Dear colleague,

The ridge you look for in the composition diagram of HF–HNO₃ etching of silicon follows from the balanced reaction and two diffusion fluxes. Under full diffusion control through a liquid film it lies at c_HF/c_N = (9/2) D_N/D_HF. On its HF-rich side nitric acid sets the etch rate, on its nitric-rich side HF does. Here is the derivation, with its premises first and your HF-rich mixture at the end.

1. Premises and notation

(a) Silicon dissolves at a flat surface by the net reaction

3 Si + 4 HNO₃ + 18 HF → 3 H₂SiF₆ + 4 NO + 8 H₂O.   (1)

Neither acid is consumed within the liquid film.

(b) A film of liquid of thickness d, the same for both acids, lies at rest relative to the receding surface. Beyond it the bath is well mixed. The state is steady.

(c) Each acid crosses the film by Fick's law with a constant effective diffusivity, D_HF or D_N. The subscript N stands for nitric acid. The bulk concentrations c_HF and c_N count all dissolved forms of the acid together, in moles per volume. Electric migration is left out.

(d) The surface reaction removes r moles of silicon per area and time, with

r = k s_HF s_N,   (2)

where s_HF and s_N are the concentrations at the surface and k > 0 is a rate constant. Full diffusion control means the limit k → ∞ at fixed bulk concentrations, diffusivities and d.

The etch rate v is the speed at which the surface recedes. With Vm the molar volume of silicon, r moles occupy the volume Vm r, so v = Vm r.

2. What one silicon atom consumes

The coefficients in (1) can be checked by splitting the reaction into an oxidation and a dissolution. This split is bookkeeping and assumes nothing about the mechanism.

Silicon gives up four electrons on going from oxidation state 0 to +4. Nitrogen takes up three on going from +5 in HNO₃ to +2 in NO. Three silicon atoms therefore need four nitric acid molecules:

3 Si + 4 HNO₃ → 3 SiO₂ + 4 NO + 2 H₂O.

The fluoride step uses six HF per silicon:

3 SiO₂ + 18 HF → 3 H₂SiF₆ + 6 H₂O.

Their sum is (1). Per silicon atom the surface consumes 18/3 = 6 HF and 4/3 HNO₃. If J_HF and J_N are the molar fluxes towards the surface, the steady state requires

J_HF = 6 r,   J_N = (4/3) r.   (3)

3. Fluxes through the film

Let z run from the surface (z = 0) to the outer edge of the film (z = d). Without reaction or flow in the film, the steady diffusion equation for either acid is D d²c/dz² = 0. The profile is thus a straight line from the surface value s to the bulk value c, and the flux towards the surface is D (c − s)/d. Inserting this in (3) and solving for the surface concentrations gives

s_HF = c_HF − 6 r d/D_HF,   s_N = c_N − 4 r d/(3 D_N).   (4)

Define two reference rates,

r_HF = D_HF c_HF/(6 d),   r_N = 3 D_N c_N/(4 d).   (5)

Then (4) becomes

s_HF = c_HF (1 − r/r_HF),   s_N = c_N (1 − r/r_N).   (6)

Each reference rate is the silicon removal rate at which the corresponding acid would be exhausted at the surface. A concentration cannot be negative, so r can exceed neither of them:

r ≤ min(r_HF, r_N).   (7)

This bound uses the stoichiometry and the film, but not the rate law (2).

4. Why a fast surface reaction reaches the bound

Write r_m for the smaller of the two reference rates and ρ for the smaller divided by the larger, so that 0 < ρ ≤ 1. Substituting (6) in (2) gives

r = k c_HF c_N (1 − r/r_m)(1 − ρ r/r_m).   (8)

The value r = 0 does not solve this, because its right side is then positive. Nor does r = r_m, because the right side then vanishes while the left does not. Hence 0 < r < r_m, and we may write r = (1 − u) r_m with 0 < u < 1. The number u is the fractional shortfall from the bound.

Measure the speed of the surface reaction by the dimensionless number κ = k c_HF c_N/r_m. Equation (8) then reads 1 − u = κ u [1 − ρ(1 − u)], or

κ = (1 − u)/{u [1 − ρ(1 − u)]}.   (9)

As u rises from 0 to 1, the numerator falls from 1 to 0. The denominator, u(1 − ρ + ρu), rises from 0 to 1. So κ falls strictly from infinity to zero. To every κ > 0 there belongs one shortfall u, and u → 0 as κ → ∞. Since κ is proportional to k, the limit in premise (d) gives r → r_m. Multiplying by Vm yields the etch rate

v = (Vm/d) min(D_HF c_HF/6, 3 D_N c_N/4).   (10)

The constant k has dropped out. If the crystal face, here (100), enters through k alone, it has no influence on v in this limit.

The acid in excess does not vanish at the surface. By (6) its surface concentration tends to the fraction 1 − ρ of its bulk value, while that of the limiting acid tends to zero.

5. The crossover

The limiting acid changes where the two entries in (10) are equal:

D_HF c_HF/6 = 3 D_N c_N/4.

Multiplying by 6 and dividing by D_HF c_N gives

c_HF/c_N = (9/2) D_N/D_HF.   (11)

For a larger ratio the nitric entry is the smaller one and the etch is nitric-limited. For a smaller ratio it is HF-limited. With equal diffusivities the crossover would sit at the stoichiometric ratio 18/4 = 9/2. A slower acid must be supplied at a higher concentration to deliver the same flux, which is why the diffusivities enter inversely.

The factor 9/2 also depends on the reduction product. If each HNO₃ takes up n electrons, one silicon atom consumes 4/n HNO₃, still with 6 HF, and the factor becomes 6/(4/n) = 3n/2. For NO, n = 3 and we recover 9/2. If the product were NO₂, then n = 1, the reaction would be

Si + 4 HNO₃ + 6 HF → H₂SiF₆ + 4 NO₂ + 4 H₂O,

and the factor would be 3/2.

6. Why the crossover is a ridge

Take a diagram whose coordinates are the volume fractions of HF stock, nitric stock and a diluent free of both acids. I assume that volumes add on mixing and that d and the diffusivities do not vary with composition. Let C_HF and C_N be the concentrations of the acids in their stocks.

Start on the edge without diluent. With a volume fraction x of HF stock,

c_HF = x C_HF,   c_N = (1 − x) C_N.

Equation (10) becomes v = min(p x, q(1 − x)), with

p = Vm D_HF C_HF/(6 d),   q = 3 Vm D_N C_N/(4 d).

The first entry rises with x and the second falls. Their minimum therefore rises up to the point where they meet and falls beyond it. The meeting point is the one maximum on this line:

x* = q/(p + q) = 9 D_N C_N/(2 D_HF C_HF + 9 D_N C_N),   (12)

v* = p q/(p + q).   (13)

Now let the diluent take a fraction w of the volume, and let x be the share of HF stock in the remaining part. Both acid concentrations acquire the factor 1 − w. Their ratio is unchanged, so the maximum stays at x*, and its height becomes (1 − w) v*. The maxima for all w < 1 form a straight line running from the undiluted edge to the diluent corner. That line is the ridge, and (11) holds everywhere on it.

It is a ridge for a walk at fixed dilution. If you instead start on it and raise c_HF at fixed c_N, (10) keeps v constant, because nitric acid remains limiting. This gives you a direct test of which side you are on. In a nitric-limited bath, replacing some HF stock by diluent at a fixed volume of nitric stock leaves the rate unchanged until the ratio has dropped to (11). Beyond that point the rate falls in proportion to c_HF.

The crest is also the most demanding place for diffusion control. At a given shortfall u, the κ in (9) increases with ρ, and ρ reaches its largest value, 1, on the ridge. There (9) reduces to

κ = (1 − u)/u².   (14)

7. Your HF-rich mixture on Si(100)

Consider three volumes of 49% HF and one volume of 70% HNO₃, both percentages by weight. The HF stock then has the volume fraction x = 0.75. I treat this as a model bath with the following assumed parameters:

density of the HF stock: 1.2 g/cm³
density of the nitric stock: 1.4 g/cm³
D_HF: 2 × 10⁻⁵ cm²/s
D_N: 1.5 × 10⁻⁵ cm²/s
film thickness d: 0.05 mm
molar volume of the solid Vm: 12 cm³/mol

The molecular masses are 20.01 amu for HF and 63.01 amu for HNO₃. A stock concentration is the weight fraction times the density, divided by the molar mass. This gives C_HF = 0.0294 mol/cm³ and C_N = 0.0156 mol/cm³. After mixing, c_HF = 0.0220 mol/cm³ and c_N = 0.00389 mol/cm³.

The bath has c_HF/c_N = 5.67. Equation (11) puts the crossover at 3.38. The bath thus lies on the HF-rich side and is nitric-limited. The two entries of (10) confirm it:

HF entry: 1760 nm/s
nitric entry: 1050 nm/s

The smaller one is the etch rate of the model, v = 1050 nm/s. The ratio of the entries is ρ = 0.595, so HF keeps a surface concentration of 0.00892 mol/cm³ while nitric acid is exhausted there.

On the undiluted edge the ridge lies, by (12), at an HF stock fraction x* = 0.641. Its height, by (13), is v* = 1510 nm/s. Moving from your mixture to the ridge means adding nitric stock, and it raises the rate by the factor 1.44.

For the dilution test, keep the nitric stock at one quarter of the bath volume and replace HF stock by water. The model rate stays constant until the HF stock fraction has dropped from 0.75 to 0.447, which means that water has taken 30.3% of the bath volume.

Replacing HF stock by nitric stock takes the rate over a peak, whereas replacing it by water takes it along a plateau. The plot shows the model rate v for both walks against the HF stock fraction of the whole bath, with d = 0.05 mm and the diffusivities held fixed; your mixture is the common point at the right edge. The curves part there and meet again at a fraction of 0.447, below which HF limits both and they coincide.

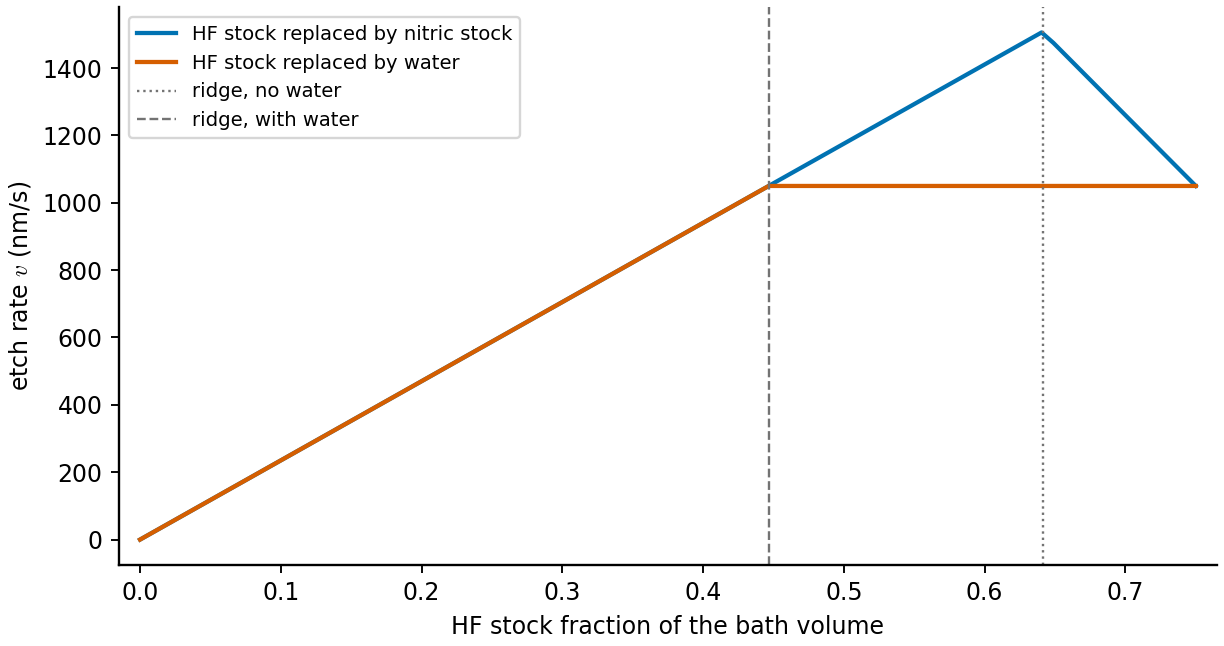

Finally, to come within 10% of the diffusion limit, the surface reaction needs κ of at least 19.4 in your mixture, by (9), and at least 90 on the ridge, by (14).